# Early failures from a cell-to-cell spread of barrier voltage

**1. What is assumed about the cells.** A cell is one magnetic tunnel junction, and it fails when its barrier breaks down. The time $t$ is the accumulated time under write voltage. A train of $n$ rectangular pulses of width $t_p$, all of one polarity and one amplitude, gives $t=nt_p$; the pauses are taken to add no damage and to remove none. Three premises define the model.

*Premise A.* A cell with barrier voltage $V$ has failed by time $t$ with the Weibull probability

$$F_c(t\,|\,V)=1-\exp\left[-\left(\frac{t}{\tau(V)}\right)^{\beta}\right]. \tag{1}$$

The Weibull slope $\beta>0$ is the same for all cells and does not depend on $V$.

*Premise B.* The logarithm of the characteristic life $\tau$ falls linearly with voltage:

$$\ln\frac{\tau(V)}{t_{63}}=-\gamma\,(V-\bar V). \tag{2}$$

The constants $\gamma>0$ and $t_{63}$ are common to all cells, so cells differ through $V$ and through nothing else.

*Premise C.* Across the population $V$ is Gaussian, with mean $\bar V$ and standard deviation $s>0$. Each cell keeps its own value of $V$ for its whole life. Equations (1) and (2) are taken to hold over the whole range of this Gaussian.

**2. What the two constants mean.** Setting $V=\bar V$ in (2) gives $\tau=t_{63}$. By (1), a cell at the mean voltage has then failed by $t_{63}$ with probability $1-e^{-1}=$ 0.632. The time $t_{63}$ is therefore a property of this reference cell. The fraction of the whole population that has failed by $t_{63}$ is a separate quantity, which follows from (5) below.

The constant $\gamma$ refers to the natural logarithm and has the unit of inverse voltage. If the lifetime falls by $\gamma_{10}$ decades per volt, then $\gamma=\gamma_{10}\ln 10$. Since $\gamma$ will enter the result squared, the two conventions differ in the exponent by the factor $(\ln 10)^2=$ 5.30.

**3. How three parameters become one.** Write $V=\bar V+sz$. By premise C the variable $z$ has the standard normal density $\varphi$, and the population average of a function $f$ is

$$\langle f\rangle=\int_{-\infty}^{\infty}f(z)\,\varphi(z)\,dz,\qquad \varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}}.$$

Equation (2) becomes $\tau=t_{63}e^{-\gamma s z}$. Raising $t/\tau$ to the power $\beta$ multiplies the exponent by $\beta$:

$$\left(\frac{t}{\tau}\right)^{\beta}=\left(\frac{t}{t_{63}}\right)^{\beta}e^{\beta\gamma s z}=x\,a(z), \tag{3}$$

where

$$x=\left(\frac{t}{t_{63}}\right)^{\beta},\qquad a(z)=e^{\sigma z},\qquad \sigma=\beta\gamma s. \tag{4}$$

The cumulative hazard of a cell is defined as minus the logarithm of its survival probability. Thus $x$ is the cumulative hazard of the reference cell, and $a$ is the factor by which another cell's hazard exceeds it. The pure number $\sigma$ is the standard deviation of $\ln a$. The voltage spread $s$ is converted into a spread of log lifetime by $\gamma$, and that into a spread of log hazard by $\beta$.

**4. Which quantity is averaged.** Pick a cell at random. By the law of total probability, its chance of having failed is the conditional probability (1), weighted with the probability of each voltage:

$$F(t)=\left\langle 1-e^{-xa}\right\rangle=\int_{-\infty}^{\infty}\left[1-\exp\left(-x\,e^{\sigma z}\right)\right]\varphi(z)\,dz. \tag{5}$$

This is also the expected fraction of failed cells. No approximation has been made beyond premises A to C. Equation (5) contains two sources of randomness: the integral over $z$ describes which cell was picked, and the bracket describes when that cell breaks down.

**5. Why the bracket may be linearised.** However small $x$ is, $xe^{\sigma z}$ exceeds 1 for sufficiently large $z$. The replacement of $1-e^{-u}$ by $u$ therefore needs an argument that covers all $u\ge 0$. For $v\ge0$ one has $1-v\le e^{-v}\le 1$; the left inequality holds because a convex function lies above its tangent. Integration over $v$ from $0$ to $u$ gives

$$u-\frac{u^2}{2}\le 1-e^{-u}\le u. \tag{6}$$

Put $u=xa$ and average. Averaging with a positive weight preserves inequalities, so

$$xM_1-\frac{x^2}{2}M_2\le F\le xM_1,\qquad M_k=\langle a^k\rangle. \tag{7}$$

After division by $x$, both bounds tend to $M_1$ as $x\to0$. Hence $F/x\to M_1$, provided $M_2$ is finite. The Gaussian form has not been used in this step: for any distribution of $a$ with a finite second moment, the early failures are multiplied by the mean hazard factor.

**6. The Gaussian integral.** Completing the square gives

$$-\frac{z^2}{2}+k\sigma z=-\frac{(z-k\sigma)^2}{2}+\frac{k^2\sigma^2}{2},$$

or, in terms of the density,

$$e^{k\sigma z}\varphi(z)=e^{k^2\sigma^2/2}\,\varphi(z-k\sigma). \tag{8}$$

The shifted density integrates to 1, and so

$$M_k=e^{k^2\sigma^2/2},\qquad M_1=e^{\sigma^2/2},\qquad M_2=e^{2\sigma^2}. \tag{9}$$

Equation (8) holds for any real $k$.

**7. The result and its range.** Insert (9) into (7) and restore the original symbols. The low-failure tail is

$$\boxed{\,F(t)\simeq F_1(t)=\left(\frac{t}{t_{63}}\right)^{\beta}\exp\left(\frac{\beta^2\gamma^2s^2}{2}\right)\,} \tag{10}$$

Without spread the tail would be $x$, so the enhancement factor is $K=M_1=e^{\sigma^2/2}$. Dividing (7) by $F_1=xK$ bounds the relative deficit:

$$0\le 1-\frac{F}{F_1}\le\varepsilon,\qquad \varepsilon=\frac{xM_2}{2M_1}=\frac{x}{2}\,e^{3\sigma^2/2}=\frac{F_1}{2}\,e^{\sigma^2}. \tag{11}$$

Under premises A to C, $F_1$ is an upper bound on $F$ at all times, and it approximates $F$ when $\varepsilon\ll1$. This condition asks for $F_1\ll 2e^{-\sigma^2}$, so a wider spread pushes the guaranteed range to smaller failure fractions.

The bound $\varepsilon$ is also the leading term of the deficit. The left part of (6) reads $e^{-v}\le 1-v+v^2/2$, and one more integration gives $1-e^{-u}\le u-u^2/2+u^3/6$. Averaging, with $M_3/M_1=e^{4\sigma^2}$, yields

$$1-\frac{F}{F_1}\ge\varepsilon-\frac{x^2}{6}\,e^{4\sigma^2}.$$

The last term is of second order in $x$, so the ratio of the deficit to $\varepsilon$ tends to 1 as $x\to0$.

**8. Why inequalities were used in place of a series.** Expanding the bracket of (5) in powers of $x$ and averaging term by term would give

$$\sum_{k=1}^{\infty}\frac{(-1)^{k+1}}{k!}\,x^k\,e^{k^2\sigma^2/2}.$$

The magnitude of term $k+1$ divided by that of term $k$ is $x\,e^{(2k+1)\sigma^2/2}/(k+1)$. For $x>0$ and $\sigma>0$ this ratio grows without limit, and the series diverges. The integral (5) is finite, since its bracket lies between 0 and 1. Equation (10) is the first term of this divergent series, and its justification is the two-sided bound (11).

**9. Why a symmetric spread does not cancel.** Pair each cell at $+z$ with an equally probable cell at $-z$. The mean hazard factor of the pair is

$$\frac{e^{\sigma z}+e^{-\sigma z}}{2}=\cosh\sigma z\ge1.$$

The cell at the higher voltage gains more hazard than its partner loses. The terms odd in $\sigma$ cancel and the even ones add, which is why $K$ depends on $s^2$.

The order of averaging matters. Equation (9) with $k=-1/\beta$ gives the mean characteristic life, $\langle\tau\rangle=t_{63}e^{\gamma^2s^2/2}$, which is longer than $t_{63}$. Inserting this mean into (1) would give the tail $x\,e^{-\beta\gamma^2s^2/2}$, a reduction of the early failures where (10) shows an increase. The average that controls the tail is $\langle\tau^{-\beta}\rangle$, and it gives the greatest weight to short lives.

**10. What happens on a Weibull plot.** The plot shows $\ln H$ against $\ln t$, where $H=-\ln(1-F)$ is the cumulative hazard of the population. As $F\to0$, $H/F\to1$, and (10) gives the asymptote

$$\ln H\simeq\beta\ln\frac{t}{t_{63}}+\frac{\sigma^2}{2}. \tag{12}$$

This is the line of the reference cell, raised by $\sigma^2/2$ with its slope unchanged.

Away from the asymptote, use $H(x)=-\ln\langle e^{-xa}\rangle$ and define the average over surviving cells, $\langle f\rangle_x=\langle f e^{-xa}\rangle/\langle e^{-xa}\rangle$. Differentiation under the integral is allowed because $M_1$ and $M_2$ are finite. It gives

$$H'(x)=\langle a\rangle_x,\qquad H''(x)=-\left(\langle a^2\rangle_x-\langle a\rangle_x^2\right)<0.$$

The mean hazard factor of the survivors falls with time, because the cells with large $a$ are removed first. Since $H(0)=0$ and $H'$ decreases, $H(x)=\int_0^xH'(x')\,dx'>xH'(x)$. With $d\ln x=\beta\,d\ln t$, the local slope is

$$\beta_{\mathrm{loc}}=\frac{d\ln H}{d\ln t}=\beta\,\frac{xH'(x)}{H(x)}<\beta. \tag{13}$$

It tends to $\beta$ as $x\to0$, where both $H'$ and $H/x$ tend to $K$. The $\beta$ in (10) is thus the slope of cells at one fixed voltage. The slope of the mixed population at any finite failure fraction is smaller.

**11. The same factor in time and in voltage.** Let $F_*$ be a permitted failure fraction. Solving $F_1=F_*$ for the time gives

$$t_*=t_{63}\,F_*^{1/\beta}\exp\left(-\frac{\beta\gamma^2s^2}{2}\right). \tag{14}$$

Taking the $\beta$-th root has removed one power of $\beta$: the failure fraction rises by $K$, while the endurance $n_*=t_*/t_p$ falls by $K^{1/\beta}$. Because $F\le F_1$, the population reaches $F_*$ no earlier than $t_*$.

By (1) and (2), raising the voltage of a population without spread by $\Delta V$ multiplies its tail by $e^{\beta\gamma\Delta V}$. Equating this to $K$ gives the equivalent voltage increase

$$\Delta V_{\mathrm{eq}}=\frac{\beta\gamma s^2}{2}. \tag{15}$$

Lowering the mean voltage by this amount, at fixed $s$, restores the tail to its value without spread.

**12. Which cells fail early.** By Bayes' theorem, the density of $z$ among the cells that have failed is $\varphi(z)\,(1-e^{-xa})/F$. As $x\to0$ it tends to $\varphi(z)e^{\sigma z}/K$, which by (8) is $\varphi(z-\sigma)$. The early failures therefore have a Gaussian voltage distribution of the original width $s$, centred at

$$V_{\mathrm{fail}}=\bar V+\sigma s=\bar V+\beta\gamma s^2. \tag{16}$$

This shift is twice (15). At $z=\sigma$ the hazard is raised by $e^{\sigma^2}$, but the density of cells is lowered by $e^{-\sigma^2/2}$, and the product of the two is $K$.

Let $\Phi$ be the standard normal distribution function. The cells above a level $z_c$ make up a fraction $\Phi(-z_c)$ of the population and supply a fraction $\Phi(\sigma-z_c)$ of the early failures. Half of the integral for $K$ comes from $z>\sigma$, so premise C is being used on the upper flank of the voltage distribution. If the cells above $z_c$ are removed and the remaining density is renormalised, (8) gives

$$K_{\mathrm{cut}}=K\,\frac{\Phi(z_c-\sigma)}{\Phi(z_c)}. \tag{17}$$

At the other end, the formal extension of the Gaussian to negative $V$ supplies the fraction $\Phi(-\bar V/s-\sigma)$ of the early failures. This is less than the weight $\Phi(-\bar V/s)$ of that region in the population.

**13. From one cell to an array.** Assume that $N$ cells draw their voltages independently and break down independently. The array is free of failures with probability $(1-F)^N$, so the probability of at least one failure is

$$P_N=1-(1-F)^N\simeq1-(1-F_1)^N. \tag{18}$$

Since $P_N$ increases with $F$, the bounds $F_1(1-\varepsilon)\le F\le F_1$ carry over to it whenever $F_1\le1$ and $\varepsilon\le1$. The condition $\varepsilon\ll1$ concerns a single cell and does not contain $N$. Equation (18) can therefore be used even when $NF_1$ is of order one.

**14. How resistance spread becomes voltage spread.** Let a source of fixed voltage $V_d$ drive the junction through a series resistance $R_s$ that is the same in all cells. Take both resistances as ohmic, and let the junction stay in one resistance state during the stress. Let its resistance be lognormal, $R=R_0e^{y}$ with $y=\rho z$, where $R_0$ is the median and $\rho$ is the standard deviation of $\ln R$. The voltage divider gives

$$V=V_d\,P(y),\qquad P(y)=\frac{R_0e^y}{R_0e^y+R_s}. \tag{19}$$

Differentiation gives $P'=P(1-P)$, and then $P''=P(1-P)(1-2P)$. With $p=P(0)=R_0/(R_0+R_s)$, the expansion about the median cell is

$$V=pV_d+V_d\,p(1-p)\,\rho z+\frac{1}{2}V_d\,p(1-p)(1-2p)\,\rho^2z^2+\dots \tag{20}$$

Keeping the terms up to first order in $z$ makes $V$ Gaussian, as premise C requires, with

$$\bar V=pV_d,\qquad s=\bar V(1-p)\,\rho. \tag{21}$$

The enhancement is then

$$K=\exp\left[\frac{1}{2}\,\beta^2\gamma^2\,\bar V^2(1-p)^2\rho^2\right]. \tag{22}$$

The factor $1-p$ is the share of the drive voltage dropped across the series resistance. At fixed $\bar V$, the limit $R_s\to0$ gives $s\to0$ and $K\to1$, because each barrier then receives the source voltage. The opposite limit, $R_s\gg R_0$, is a current drive and gives $s\to\bar V\rho$. Since $P'>0$, the early failures of comment 12 are drawn preferentially from the junctions of high resistance.

**15. What the linearised divider leaves out.** The voltage stands in an exponent, so the quadratic term of (20) has to be judged after multiplication by $\beta\gamma$. Keep the median cell, at voltage $pV_d$, as the reference cell that defines $t_{63}$. With the quadratic term included,

$$a=\exp\left(\sigma z+\frac{\kappa z^2}{2}\right),\qquad \kappa=\sigma\rho\,(1-2p).$$

The exponent of $a\varphi$ is now

$$-\frac{1-\kappa}{2}\left(z-\frac{\sigma}{1-\kappa}\right)^2+\frac{\sigma^2}{2(1-\kappa)}.$$

For $\kappa<1/2$ both $M_1$ and $M_2$ are finite, so comment 5 applies, and integration gives

$$K_{\mathrm{quad}}=\frac{1}{\sqrt{1-\kappa}}\exp\left[\frac{\sigma^2}{2(1-\kappa)}\right]. \tag{23}$$

To first order in $\kappa$, $\ln(K_{\mathrm{quad}}/K)=\kappa(1+\sigma^2)/2$. The quadratic term thus changes (22) little when $|\kappa|(1+\sigma^2)\ll1$. It vanishes for $R_0=R_s$ and lowers the enhancement for $R_0>R_s$.

For the unexpanded divider, $V$ lies between $0$ and $V_d$, so all moments of $a$ are finite. Comment 5 then gives

$$K_{\mathrm{div}}=\left\langle\exp\left(\beta\gamma V_d\,[P(\rho z)-p]\right)\right\rangle. \tag{24}$$

Equations (22) to (24) all rest on premise B: a junction's resistance affects its life through its voltage, and through no other route.

**16. A numerical illustration.** Consider a model array written with pulses of $V_d=$ 1.2 V and $t_p=$ 10 ns. The assumed circuit parameters are $R_0=$ 6000 Ω, $R_s=$ 4000 Ω and $\rho=$ 0.08. The assumed breakdown parameters are $\beta=$ 1.5, $\gamma=$ 50 V⁻¹ and $t_{63}=$ 1 × 10⁶ s, which corresponds to 1 × 10¹⁴ pulses. All results below belong to this model.

The divider ratio is $p=$ 0.60. Equation (21) gives $\bar V=$ 0.720 V and $s=$ 23.0 mV, which is 3.2 % of the mean. Then $\sigma=$ 1.73, and the early failures are enhanced by

$K=$ 4.45.

The table compares the tail (10) with a numerical integration of (5). It also lists the bound (11) and the local slope (13).

| $x$ | $F_1$ | $F$ | $1-F/F_1$ | $\varepsilon$ | $\beta_{\mathrm{loc}}$ |
|---|---|---|---|---|---|
| 1 × 10⁻⁶ | 4.45 × 10⁻⁶ | 4.45 × 10⁻⁶ | 4.40 × 10⁻⁵ | 4.41 × 10⁻⁵ | 1.50 |
| 1 × 10⁻⁴ | 4.45 × 10⁻⁴ | 4.43 × 10⁻⁴ | 0.00422 | 0.00441 | 1.49 |
| 0.01 | 0.0445 | 0.0362 | 0.188 | 0.441 | 1.31 |
| 1 | 4.45 | 0.595 | 0.866 | 44.1 | 0.766 |

In each row the deficit is positive and below $\varepsilon$. The last row is $t=t_{63}$, where $\varepsilon>1$ and the tail formula is outside its range. There the failed fraction of the population is 0.595, less than the value $1-e^{-1}$ of the reference cell.

As $x=(t/t_{63})^{\beta}$ increases at fixed $\sigma=$ 1.73, the cumulative hazard $H$ of the population, computed from (5), traces the curve in the Weibull plot. At small $x$ it follows the asymptote (12), which runs parallel to the line of the reference cell and lies above it by the factor $K=$ 4.45. As the cells with large $a$ are removed, the curve bends away from the asymptote, and it crosses below the reference line shortly before $t_{63}$.

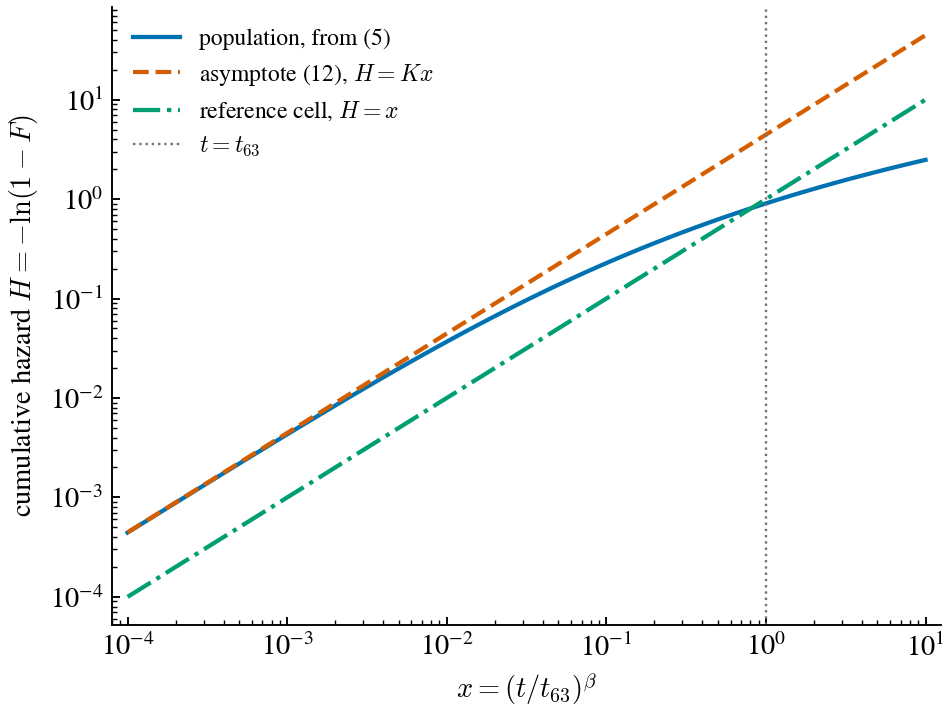

For a permitted fraction $F_*=$ 1 × 10⁻⁶, equation (11) gives $\varepsilon=$ 9.9 × 10⁻⁶. The endurance from (14) is 1.00 × 10¹⁰ pulses without spread and 3.70 × 10⁹ pulses with it, a loss by a factor of 2.71. The equivalent voltage increase (15) is 19.9 mV.

By (16), the early failures are centred 39.8 mV above the mean voltage. The cells above $z_c=$ 3 are 0.135 % of the population and supply 10.2 % of the early failures. Removing them leaves $K_{\mathrm{cut}}=$ 4.00. In an array of 1 × 10⁶ cells, each written 1 × 10⁹ times, the probability (18) of at least one failure is 3.11 % without spread and 13.1 % with it.

The curvature parameter of the divider is $\kappa=$ −0.0276. Equation (23) gives $K_{\mathrm{quad}}=$ 4.22, and numerical integration of (24) gives $K_{\mathrm{div}}=$ 4.19. The Gaussian value $K$ exceeds $K_{\mathrm{div}}$ by 6.3 %, and the quadratic term accounts for most of that difference. With the unexpanded divider the endurance at $F_*$ is $(t_{63}/t_p)(F_*/K_{\mathrm{div}})^{1/\beta}=$ 3.85 × 10⁹ pulses, against 3.70 × 10⁹ pulses from the Gaussian tail.